VANISHING SKYRMION HALL EFFECT AT ANGULAR MOMENTUM COMPENSATION
Margin comments to a derivation

The line under comment: for two antiparallel, rigidly locked sublattices with spin densities s₁, s₂ and Gilbert dampings α₁, α₂, a skyrmion of charge Q moves at an angle Θ to the force that drives it, with

    |tan Θ| = 4π |Q (s₁ − s₂)| / [d (α₁s₁ + α₂s₂)].

The angle vanishes where the angular momenta cancel. Each comment below takes up one phrase of the derivation and supplies the step behind it.

[1] "Spin density"

Let m₁ and m₂ be the unit vectors of the two sublattice magnetisations, M₁ and M₂ their positive magnitudes, and γᵢ = gᵢμB/ħ > 0 the magnitudes of the gyromagnetic ratios. The spin density is the angular momentum per volume,

    sᵢ = Mᵢ/γᵢ > 0.

The electron's charge is negative, so the angular momentum points against the moment: its density is −sᵢmᵢ. Locking means m₁ = n and m₂ = −n. The film then carries

    net magnetisation        (M₁ − M₂) n,
    net angular momentum    −(s₁ − s₂) n.

These are two different differences. If g₁ ≠ g₂, they cannot vanish at the same temperature.

The film lies in the xy plane, is unbounded and homogeneous, and has thickness t. The texture does not vary across the thickness. The temperature is uniform and steady during the motion.

[2] "Each sublattice obeys the Landau–Lifshitz–Gilbert equation"

Let U[m₁, m₂] be the magnetic free energy and hᵢ = δU/δmᵢ. The effective field is Bᵢ = −hᵢ/Mᵢ. Torque equals the rate of change of angular momentum:

    ∂t(−sᵢmᵢ) = Mᵢ mᵢ × Bᵢ,   hence   sᵢ ∂t mᵢ = mᵢ × hᵢ.

Two terms are added. The first is Gilbert damping, taken as local to each sublattice. The second is the damping-like torque of a spin current with polarisation p, a unit vector. The sublattice absorbs the part of p transverse to mᵢ, which is −mᵢ × (mᵢ × p), at a rate cᵢ of angular momentum per volume and time. This changes −sᵢmᵢ, so the sign turns round once more:

    sᵢ ∂t mᵢ = mᵢ × hᵢ + αᵢsᵢ mᵢ × ∂t mᵢ + cᵢ mᵢ × (mᵢ × p).        (1)

The sign of the damping term can be checked without the current. Take the cross product of (1) with mᵢ from the left, then the scalar product with ∂t mᵢ. The result is hᵢ · ∂t mᵢ = −αᵢsᵢ |∂t mᵢ|². Summed over both sublattices and integrated, this says that the free energy falls.

[3] "Add the two equations"

Why add them, when m₂ = −n might suggest a subtraction? The reason is the exchange that does the locking. Its energy density J m₁·m₂, with J > 0, contributes J m₂ to h₁ and J m₁ to h₂. The two torques are J m₁ × m₂ and J m₂ × m₁. In the locked limit J grows while the canting between the sublattices shrinks, and each torque can stay finite although the canting tends to zero. Each is thus an unknown reaction torque. Their sum is zero for every canting, so the sum of the equations is free of the unknown.

The remaining energy is E[n] = U[n, −n]. Under a variation δn, the vectors m₁ and m₂ change by δn and −δn, so

    δE/δn = h₁ − h₂ ≡ h.

The sum of the field torques is n × h₁ + (−n) × h₂ = n × h.

[4] "The spins subtract but the dampings add"

Put m₂ = −n into each kind of term:

    ∂t m₂ = −∂t n                     odd in m₂, changes sign,
    m₂ × ∂t m₂ = n × ∂t n             even in m₂, keeps sign,
    m₂ × (m₂ × p) = n × (n × p)       even in m₂, keeps sign.

With the abbreviations

    Δ = s₁ − s₂,   A = α₁s₁ + α₂s₂,   c = c₁ + c₂,

the sum of the two equations (1) is

    Δ ∂t n = n × h + A n × ∂t n + c n × (n × p).        (2)

This contrast of parity carries the whole effect. Δ can pass through zero, while A is a sum of positive terms and cannot.

[5] "Turn the torque equation into a force equation"

Take the cross product of (2) with n from the left. Because |n| = 1, n · ∂t n = 0, and therefore

    n × (n × ∂t n) = −∂t n,
    n × (n × h) = −h⊥,   with h⊥ the part of h normal to n,
    n × [n × (n × p)] = −n × p.

The result is

    Δ n × ∂t n + A ∂t n + h⊥ + c n × p = 0.        (3)

[6] "Insert a rigidly moving texture"

The premise is n(r, t) = n₀(r − X(t)) with velocity v = dX/dt, so ∂t n = −Σⱼ vⱼ ∂ⱼn, where j runs over x and y. A fixed shape need not satisfy (3) at every point. The two components of v follow from two projections of (3): multiply by ∂ᵢn and integrate over the film. The four terms are treated in turn.

First term. By cyclic exchange in the triple product,

    (n × ∂t n) · ∂ᵢn = −Σⱼ vⱼ n · (∂ⱼn × ∂ᵢn) = +Σⱼ vⱼ n · (∂ᵢn × ∂ⱼn).

The charge is defined with n = m₁ as

    4πQ = ∫ n · (∂x n × ∂y n) dx dy.

The term gives +4πQΔt v_y for i = x and −4πQΔt v_x for i = y.

Second term. It gives −At Σⱼ dᵢⱼvⱼ with dᵢⱼ = ∫ ∂ᵢn · ∂ⱼn dx dy. For the axisymmetric texture of comment [7], d_xy = 0 and d_xx = d_yy = d.

Third term. Since ∂ᵢn is normal to n, h⊥ · ∂ᵢn = h · ∂ᵢn. A shift of the texture by δXᵢ changes n by −∂ᵢn δXᵢ, so ∫ h · ∂ᵢn dV = −∂E/∂Xᵢ. In a homogeneous, unbounded film E does not depend on X, and the term is zero.

Fourth term. It is the force of the current,

    Fᵢ = c ∫ (n × p) · ∂ᵢn dV.

Collected, the projections read

    A t d v_x − 4πQΔt v_y = F_x,
    A t d v_y + 4πQΔt v_x = F_y.        (4)

[7] "For a Néel skyrmion"

Let r and φ be polar coordinates with unit vectors e_r, e_φ, and let

    n = sin θ(r) e_r + cos θ(r) e_z,   θ(0) = π,   θ(∞) = 0.

A prime denotes d/dr. The derivatives along the two polar directions are

    ∂r n = θ′ (cos θ e_r − sin θ e_z),   (1/r) ∂φ n = (sin θ / r) e_φ.

They are orthogonal. Their cross product is n θ′ sin θ / r, so

    4πQ = 2π ∫ θ′ sin θ dr = 2π [cos θ(0) − cos θ(∞)] = −4π,   Q = −1.

With ∂x = cos φ ∂r − sin φ (1/r)∂φ and ∂y = sin φ ∂r + cos φ (1/r)∂φ, the angular averages of cos²φ and sin²φ are 1/2 and that of sin φ cos φ is 0. This gives d_xy = 0 and

    d = π ∫ (θ′² + sin²θ / r²) r dr.        (5)

[8] "The angle to the current"

The Hall angle is measured from the force. For it to be an angle to the current as well, the force must lie along the current line. Let the current in the heavy-metal layer flow along x. The spin Hall effect then sends spins polarised along ±y into the magnet, so p = σ e_y with σ = ±1. Rewrite the force integrand as p · (∂ᵢn × n). The cross products needed are

    ∂r n × n = −θ′ e_φ,
    (1/r) ∂φ n × n = (sin θ / r)(cos θ e_r − sin θ e_z).

Take the y component and integrate over φ. For i = x both parts contain cos²φ or sin²φ, and for i = y both contain sin φ cos φ. Hence

    F_x = −π σ c t ∫ (r θ′ + sin θ cos θ) dr,   F_y = 0.

The force lies along the current line. The angle below is counted from the force.

[9] "Hence the Hall angle"

With F_y = 0 the second line of (4) gives

    tan Θ = v_y / v_x = −4πQ (s₁ − s₂) / [d (α₁s₁ + α₂s₂)].        (6)

Its modulus is the formula at the head of these comments. Elimination of v_y from the first line of (4) gives

    v_x = F_x A d / { t [(A d)² + (4πQΔ)²] }.

So v_x has the sign of F_x, the skyrmion moves into the forward half-plane of the force, and Θ is the principal value of the arctangent. The squares of the two lines of (4), added, give the speed

    |v| = |F_x| / { t √[(A d)² + (4πQΔ)²] }.

At Δ = 0 this is |F_x|/(t A d). The deflection has gone and the damped motion along the force remains.

[10] "The topology does not vanish"

Q is cubic in n, so it is odd: the texture m₂ = −n has charge −Q. The two sublattices contribute s₁Q and s₂(−Q) to the sideways term, and their sum is QΔ. At compensation each sublattice keeps its charge ±1. What cancels is the sum of the charges weighted by angular momentum.

The charge also limits the angle. For any two vectors a and b, and a unit vector n, |a|² + |b|² ≥ 2|a||b| ≥ 2|n · (a × b)|. With a = ∂x n and b = ∂y n, integration gives 2d ≥ 8π|Q|, that is d ≥ 4π|Q|. Equation (6) then implies

    |tan Θ| ≤ |s₁ − s₂| / (α₁s₁ + α₂s₂).

[11] "Not where the magnetisations cancel"

At magnetisation compensation M₁ = M₂ = M, so sᵢ = M/γᵢ. Put this into (6) and multiply numerator and denominator by γ₁γ₂/M. The common factor μB/ħ drops out:

    tan Θ = −4πQ (g₂ − g₁) / [d (α₁g₂ + α₂g₁)].        (7)

For Q ≠ 0 and g₁ ≠ g₂ this is not zero, although the film has no net moment. Conversely, at s₁ = s₂ = s the film has the net magnetisation s(γ₁ − γ₂) and no Hall angle.

[12] "Heated through compensation"

A temperature law for the sublattices is needed to place the two points. Take as a model, with a shared Curie temperature Tc,

    Mᵢ(T) = Mᵢ₀ (1 − T/Tc)^βᵢ,   β₂ > β₁.

The g factors, dampings and skyrmion profile are held fixed. Equation (6) depends on the spin densities through their ratio

    q(T) = s₂/s₁ = q₀ (1 − T/Tc)^(β₂−β₁),   q₀ = M₂₀g₁/(M₁₀g₂),

    tan Θ = −4πQ (1 − q) / [d (α₁ + α₂q)].        (8)

For q₀ > 1 the condition q = 1 has the solution

    T_A = Tc [1 − q₀^(−1/(β₂−β₁))].

For M₂₀ > M₁₀ the condition M₁ = M₂ gives

    T_M = Tc [1 − (M₁₀/M₂₀)^(1/(β₂−β₁))].

If g₁ > g₂, then q₀ > M₂₀/M₁₀, and T_A lies above T_M.

The slope at the zero follows from dq/dT = −q(β₂−β₁)/(Tc − T). At q = 1 the factor 1 − q vanishes, so the derivative of the denominator drops out. There Θ and tan Θ also have the same slope:

    dΘ/dT at T_A = −4πQ (β₂ − β₁) / [d (α₁ + α₂)(Tc − T_A)].        (9)

It is not zero, so Θ changes sign as the film is heated through T_A.

[13] "In numbers"

Consider a model film of the GdFeCo/Pt kind. Sublattice 1 stands for the transition metal and sublattice 2 for the rare earth. All magnetic parameters are assumed, and the results are those of the model:

    Tc = 500 K
    M₁₀ = 10⁶ A/m,   M₂₀ = 1.15 × 10⁶ A/m
    β₁ = 0.5,   β₂ = 0.75
    g₁ = 2.2,   g₂ = 2.0
    α₁ = 0.02,   α₂ = 0.01

The skyrmion has an assumed radius R = 20 nm, an assumed wall width w = 5 nm and the assumed profile

    θ = 2 arctan[sinh(R/w) / sinh(r/w)].

With ρ = r/w and k = R/w, differentiation gives dθ/dρ = −sin θ coth ρ, where

    sin θ = 2 sinh k sinh ρ / (sinh²k + sinh²ρ).

Equation (5) becomes

    d = π ∫ sin²θ (coth²ρ + 1/ρ²) ρ dρ.

For large ρ the integrand falls as ρ exp(−2ρ), and the numerical integration stops at ρ = 40. It gives d = 26.9, which is 2.14 times the lower bound 4π.

The compensation temperatures are

    magnetisation:      T_M = 214.1 K
    angular momentum:   T_A = 304.7 K

Equation (8) with Q = −1 gives these signed angles. A positive Θ turns from the force towards +y when the force points along +x:

    T = 214.1 K (T_M)     Θ = -56.5°
    T = 280 K             Θ = -25.1°
    T = 304.7 K (T_A)     Θ = 0°
    T = 330 K             Θ = 28.2°

At T_A each sublattice has the spin density 3.23 × 10⁻⁶ J s/m³. The net angular momentum is zero, while a net magnetisation of 5.68 × 10⁴ A/m remains. By (9) the angle passes through zero at a rate of 1.14 degrees per kelvin. At T_M the net magnetisation is zero and the skyrmion is still deflected by 56.5°. In this model film the straight path therefore marks the cancellation of angular momentum.

The Hall angle rises steadily with temperature and changes sign at T_A, while at T_M it is still clearly negative. The curve is Θ from equation (8) with Q = −1, for fixed g factors, fixed dampings α₁ = 0.02 and α₂ = 0.01, and a fixed skyrmion profile with R = 20 nm and w = 5 nm.

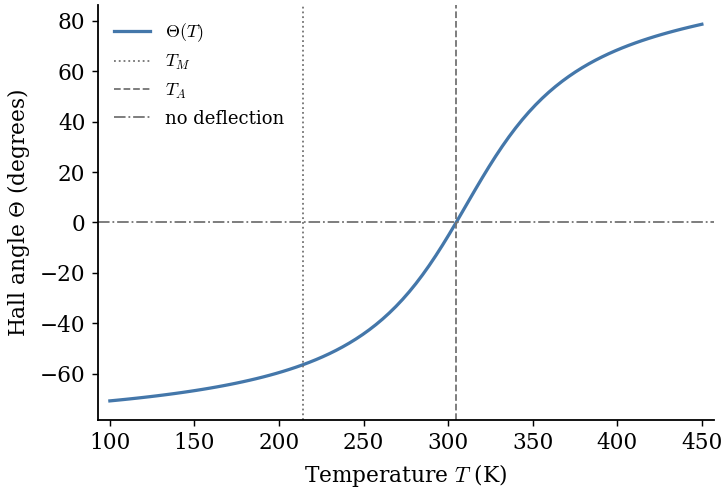

